Dear colleague,

Two overturned spins in an Ising-like chain can travel as a bound pair, and the pair's energy follows from the eigenvalues of the six-vertex transfer matrix. The eight problems below build those eigenvalues from the vertex weights and then apply them to a model chain for your CsCoCl3.

CONVENTIONS

A horizontal row of the lattice has N columns and is closed into a ring. Every edge carries an arrow. I draw a line on a vertical edge if its arrow points down, and on a horizontal edge if its arrow points left. The ice rule then says that as many lines enter a vertex from the left and from below as leave it to the right and upwards. The weights are:

a: no line at the vertex, or lines on all four edges
b: one line going straight through
c: one line that turns

The weights are positive, and

Δ = (a² + b² − c²)/(2ab).

The n down arrows below the row sit at columns x_1 < … < x_n, those above it at y_1 < … < y_n. The transfer matrix V has the row weight V(x,y) as its element and acts as (Vg)(x) = Σ_y V(x,y) g(y). For n = 0 the horizontal edges are all empty or all occupied, so Λ = a^N + b^N. From here on n ≥ 1.

PROBLEM 1. ONE INTERVAL OF THE ROW

A line comes up at column x, moves right, and leaves upwards at column y. The next line comes up at x' = x + m, with m ≥ 1 and x ≤ y ≤ x'. Give the weight of this interval and sum it against z^y.

Solution. If all the columns x_i and y_i differ, each of them holds a turn of weight c. I assign the turn at x to the step from x to y, and the turn at y to the step from y to x'. The steps have the weights

E(x,y) = c b^(y−x−1) for y > x, and E(x,x) = b/c,
D(y,x') = c a^(x'−y−1) for x' > y, and D(x',x') = a/c.

The two special values repair the coincidences. At y = x one straight line of weight b replaces two turns, and at y = x' a full vertex of weight a replaces two turns.

The sum F = Σ_y E(x,y) D(y,x') z^y has two end terms and a geometric series between them:

F = b a^(m−1) z^x + c² Σ_(d=1…m−1) b^(d−1) a^(m−d−1) z^(x+d) + a b^(m−1) z^x'.

For a ≠ bz the series equals c² z^(x+1) [a^(m−1) − (bz)^(m−1)]/(a − bz). Collecting the powers a^m and b^m gives

F = a^m L(z) z^x + b^m M(z) z^x',

L(z) = b/a + c²z/[a(a − bz)] = [ab + (c² − b²)z]/(a² − abz),
M(z) = a/b − c²/[b(a − bz)] = (a² − c² − abz)/(ab − b²z).

L belongs to the left end of the interval and M to the right end.

PROBLEM 2. ONE DOWN ARROW

Find the eigenvalues of V for n = 1.

Solution. The interval now runs once around the ring, from x to x + N, so m = N. Take g(y) = z^y with z^N = 1, which makes columns y and y + N equivalent. Problem 1 gives

(Vg)(x) = a^N L(z) z^x + b^N M(z) z^(x+N) = [a^N L(z) + b^N M(z)] g(x).

Hence Λ = a^N L(z) + b^N M(z), where z is any N-th root of unity with a ≠ bz.

PROBLEM 3. SEVERAL ARROWS, AND WHAT HAPPENS WHERE THEY MEET

Take the trial vector

g(y_1,…,y_n) = Σ_P A(P) z_(p1)^(y_1) … z_(pn)^(y_n),

where P = (p1,…,pn) runs over the permutations of 1,…,n. Require the ring condition

g(y_2,…,y_n, y_1 + N) = g(y_1,…,y_n).

Find a condition on the amplitudes A(P) that makes g an eigenvector, and find the eigenvalue.

Solution. Put x_(n+1) = x_1 + N. If the edge between columns N and 1 is empty, line i ends at y_i in the interval from x_i to x_(i+1), with y_n ≤ N. If that edge is occupied, the last line passes it and ends at a column that I count as N + 1 or more. The ring condition gives g the same value under both ways of counting. All rows are therefore covered by one sum, in which each y_i runs from x_i to x_(i+1) with the weight of Problem 1.

One restriction remains: two lines cannot leave through the same edge. Since y_i ≤ x_(i+1) ≤ y_(i+1), this excludes the case y_i = y_(i+1) = x_(i+1), also for the neighbours n and 1 on the ring.

Ignore the exclusion first. Each permutation then contributes a product of n factors F, and each F is a sum of an L-term and an M-term. Multiplying out gives words of n letters, such as LLML. Two words are simple:

LL…L gives a^N ∏ L(z_j) g(x).
MM…M gives b^N ∏ M(z_j) g(x_2,…,x_n, x_1 + N) = b^N ∏ M(z_j) g(x).

Every other word, read around the ring, has somewhere an M directly followed by an L. Let this M belong to interval i with z_p, and the L to interval i + 1 with z_q. Both terms sit at the same column x_(i+1), and together they carry the factor M(z_p) L(z_q).

Now subtract the excluded case. Its weight is a b^(m−1) · b a^(m'−1) = b^m a^m', where m and m' are the lengths of the two intervals. This is the prefactor of the ML pair, with the same powers of z. The exclusion therefore replaces M(z_p) L(z_q) by M(z_p) L(z_q) − 1. Different ML pairs in a word share no letter, so the replacement holds at each of them independently.

To evaluate the bracket, insert c² = a² + b² − 2abΔ:

L(z) = [b + (a − 2bΔ)z]/(a − bz),
M(z) = (2aΔ − b − az)/(a − bz).

In the numerator of M(z_p) L(z_q) − 1 the constant term is 2abΔ − a² − b² = −c². The term in z_p cancels, the coefficient of z_q is 2Δc², and that of z_p z_q is −c². Thus

M(z_p) L(z_q) − 1 = −c² (1 − 2Δz_q + z_p z_q)/[(a − bz_p)(a − bz_q)].

The denominator is symmetric in p and q. Add the two permutations that differ by the exchange of p and q at this place. All their other factors agree, so the sum vanishes if

A(…p,q…) (1 − 2Δz_q + z_p z_q) + A(…q,p…) (1 − 2Δz_p + z_p z_q) = 0.   (exchange)

For the pair formed by intervals n and 1 there is an additional factor z_(pn)^N. Comparing powers in the ring condition gives

A(p1,p2,…,pn) = z_(p1)^N A(p2,…,pn,p1).   (ring)

This turns A(p1,…,pn) z_(pn)^N into A(pn,p1,…), where the two labels are neighbours, and the exchange rule cancels this pair as well. All mixed words are gone, and what remains is

Λ = a^N ∏ L(z_j) + b^N ∏ M(z_j).

PROBLEM 4. THE EQUATIONS FOR THE z_j

Solve the exchange rule and the ring rule.

Solution. Write s(p,q) = 1 − 2Δz_p + z_p z_q. The exchange rule is satisfied by

A(P) = sign(P) ∏_(i<k) s(p_i, p_k),

because exchanging the neighbours p and q changes the sign and replaces s(p,q) by s(q,p), while every other factor stays.

In the ring rule, the label j = p1 moves from the first place to the last. This takes n − 1 exchanges, each with a factor −1, and every s(j,l) becomes s(l,j). For nonzero s the ring rule is therefore

z_j^N = ∏_(l≠j) [ −(1 − 2Δz_j + z_j z_l)/(1 − 2Δz_l + z_j z_l) ],   j = 1,…,n.

These are the Bethe equations. Each solution with nonzero z_j, a ≠ bz_j and a vector g that is not identically zero gives an eigenvector with the Λ of Problem 3. The equations contain the weights through Δ alone, so at fixed Δ the eigenvectors do not depend on b/a.

PROBLEM 5. A RING SMALL ENOUGH TO CHECK BY HAND

Take N = 4, n = 2, a = 3, b = c = 1. Find the eigenvalues for vectors that do not change under a shift by one column, first from the Bethe equations and then directly.

Solution. Here Δ = 1.50. A shift multiplies g by z_1 z_2, so z_1 z_2 = 1. Writing z for z_1, the first Bethe equation becomes

z⁴ (1 − Δ/z) = −(1 − Δz).

Division by z² turns it into a quadratic equation for w = z + 1/z:

w² − Δw − 2 = 0,   w = [Δ ± √(Δ² + 8)]/2.

The second Bethe equation is the reciprocal of the first. With γ = a − 2bΔ and δ = 2aΔ − b, the products over the two roots give

Λ = [a⁴(b² + bγw + γ²) + b⁴(a² − aδw + δ²)]/(a² − abw + b²).

The numbers are

w = 2.35: Λ = 33.1
w = −0.851: Λ = 13.9

For the direct route, let g = u if the two arrows are neighbours and g = v if they are opposite. Listing the allowed y for x = (1,2) and for x = (1,3) gives

Λu = [2a²b² + (a² + b²)c²] u + 2abc² v,
Λv = 4abc² u + (2a²b² + c⁴) v.

The eigenvalues of this two-by-two problem are 33.1 and 13.9, the same pair.

PROBLEM 6. FROM VERTEX WEIGHTS TO AN EXCHANGE HAMILTONIAN

Set a = 1, keep Δ fixed, and let b become small, with c² = 1 − 2Δb + b² and N ≥ 3. Which operator appears at first order in b, and what are its eigenvalues?

Solution. At b = 0 every line moves exactly one column to the right. V is then the shift V_0, with (V_0 g)(x) = g(x_1 + 1,…,x_n + 1). At first order in b there are two changes.

First, the shifted configuration keeps its place but has the weight c^(2(n−r)), where r is the number of neighbouring pairs of down arrows on the ring. This contributes −2Δ(n − r) b.

Second, one line may move by zero or by two columns instead of one, with weight b, if the target column is free. Seen from the shifted configuration, one arrow hops by one column to the left or right.

Hence V = V_0 (1 + bQ) + O(b²), where Q hops single arrows with amplitude 1 and has the diagonal value −2Δ(n − r). A configuration with n down arrows in r neighbouring pairs has 2(n − r) bonds between unlike spins. In terms of spin-1/2 operators,

Q = Σ_i [ 2(Sx_i Sx_(i+1) + Sy_i Sy_(i+1)) + 2Δ(Sz_i Sz_(i+1) − 1/4) ].

By Problem 4 the Bethe vector g does not depend on b, so Vg = Λg can be differentiated at b = 0. It follows that g is an eigenvector of Q, with the logarithmic derivative of Λ as its eigenvalue. For a = 1,

L(z) = [b + (1 − 2Δb)z]/(1 − bz) = z [1 + b(z + 1/z − 2Δ)] + O(b²).

M(z) stays finite as b → 0, so the second part of Λ is of order b^N and does not contribute. The eigenvalue of Q is

q = Σ_j (z_j + 1/z_j − 2Δ).

PROBLEM 7. THE BOUND PAIR

Let n = 2, Δ > 1 and N → ∞. Find a solution with |z_1| > 1 > |z_2|, and its q.

Solution. Multiplying the two Bethe equations gives (z_1 z_2)^N = 1, so z_1 z_2 = e^(iK) with a real total wave number K. Take −π < K < π. The first equation is

z_1^N = −(1 − 2Δz_1 + e^(iK))/(1 − 2Δz_2 + e^(iK)).

If |z_1| stays above 1 by a fixed amount, the left side grows exponentially with N, while the numerator on the right is linear in z_1. The denominator must therefore tend to zero:

z_2 = (1 + e^(iK))/(2Δ) = ρ e^(iK/2),   z_1 = e^(iK/2)/ρ,   ρ = cos(K/2)/Δ.

Since Δ > 1, we have 0 < ρ < 1, as required. The amplitude A(2,1) = −s(2,1) vanishes, and up to a constant factor

g(x_1,x_2) = e^(iK(x_1+x_2)/2) ρ^(x_2−x_1).

The pair moves with wave number K and is bound in its separation.

You can confirm this on the infinite chain without the limit. Away from contact, g satisfies the equation of two free arrows. At x_2 = x_1 + 1 two hops are missing and the diagonal value is −2Δ instead of −4Δ. The free equation still holds there if g(x_1,x_1) + g(x_1+1,x_1+1) = 2Δ g(x_1,x_1+1), which reads 1 + e^(iK) = 2Δz_2.

The eigenvalue is

q = 2cos(K/2)(ρ + 1/ρ) − 4Δ = 2cos²(K/2)/Δ − 2Δ.

The probability of a separation r is proportional to ρ^(2r) with r = 1, 2, …, so the two overturned spins are neighbours with probability 1 − ρ².

PROBLEM 8. A MODEL CHAIN FOR CsCoCl3

Describe a chain of CsCoCl3 by an isolated spin-1/2 chain with antiferromagnetic, Ising-like exchange in a field along z:

H = J Σ_i [ Sz_i Sz_(i+1) + ε(Sx_i Sx_(i+1) + Sy_i Sy_(i+1)) ] − B Σ_i Sz_i.

This Hamiltonian is an assumption, and so are its parameters J = 12 meV, ε = 0.15 and B = 20 meV, where B is the Zeeman energy of one spin flip. The results belong to this model and are not measured properties of the crystal. Where does the two-magnon bound state lie relative to the two-magnon continuum, and how could J and ε be read from the spectrum?

Solution. First the reference state. Measured from the energy of the fully polarised state, H is a sum of bond terms with the eigenvalues 0, B and (B − J ± εJ)/2. None is negative if B ≥ J(1 + ε), which is 13.8 meV here. The assumed field satisfies this, so the polarised state is a ground state, and overturned spins are excitations above it.

Comparison with Problem 6 gives Δ = 1/ε = 6.67 and

H = (εJ/2) Q + NJ/4 − B Σ_i Sz_i.

The excitation energy of n overturned spins is therefore nB + (εJ/2)q. One magnon with z = e^(ik) has

ω_1(k) = B − J + εJ cos k.

Two unbound magnons of total wave number K have real k_1 and k_2. Their energies fill the range

2B − 2J − 2εJ cos(K/2)   to   2B − 2J + 2εJ cos(K/2).

The bound pair of Problem 7 has

ω_2(K) = 2B − J + ε²J cos²(K/2).

Its distance from the upper edge of the continuum is

ω_2 − ω_top = J [1 − ε cos(K/2)]²,

which is positive for ε < 1. The bound state lies above the continuum. The sign follows from the exchange: two neighbouring down spins create two antiparallel bonds fewer than two separated ones do, so with J > 0 contact costs energy. The pair holds together because two free magnons of the same K cannot carry that much energy.

K runs from 0 to π in the plot of the bound-pair energy and the two edges of the continuum, with J = 12 meV, ε = 0.15 and B = 20 meV held fixed. The continuum narrows to a single energy as K approaches π, while the bound pair stays above it and is almost flat.

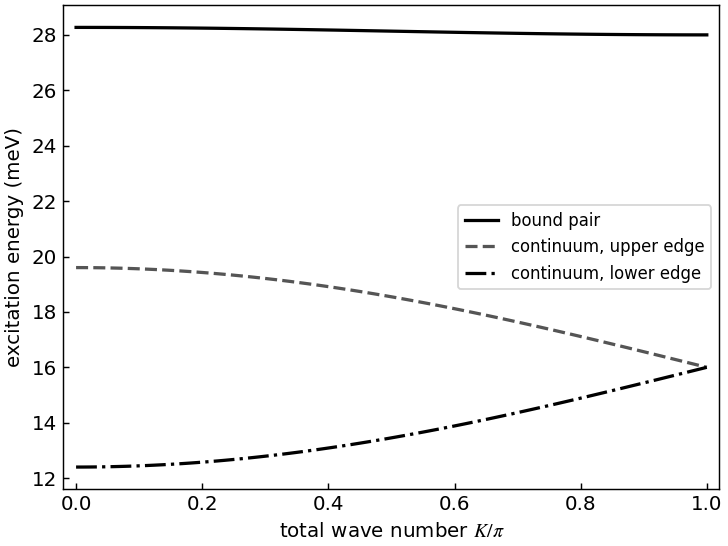

For the assumed parameters, in meV:

K = 0: continuum 12.4 to 19.6, bound pair 28.3, distance 8.67
K = π/2: continuum 13.5 to 18.5, bound pair 28.1, distance 9.59
K = 2π/3: continuum 14.2 to 17.8, bound pair 28.1, distance 10.3

At K = 0 the two overturned spins are neighbours with probability 1 − ε² = 0.9775.

For the parameters, compare two bandwidths. The one-magnon energy varies over W_1 = 2εJ. The bound-pair energy varies over W_2 = ε²J between K = 0 and the limit K → π. Solving for the two unknowns gives

ε = 2W_2/W_1,   J = W_1²/(4W_2).

The field B has dropped out of both. In the model chain W_1 is 3.60 meV and W_2 is 0.270 meV, so resolving the dispersion of the bound pair requires a finer energy scale than resolving that of the single magnon.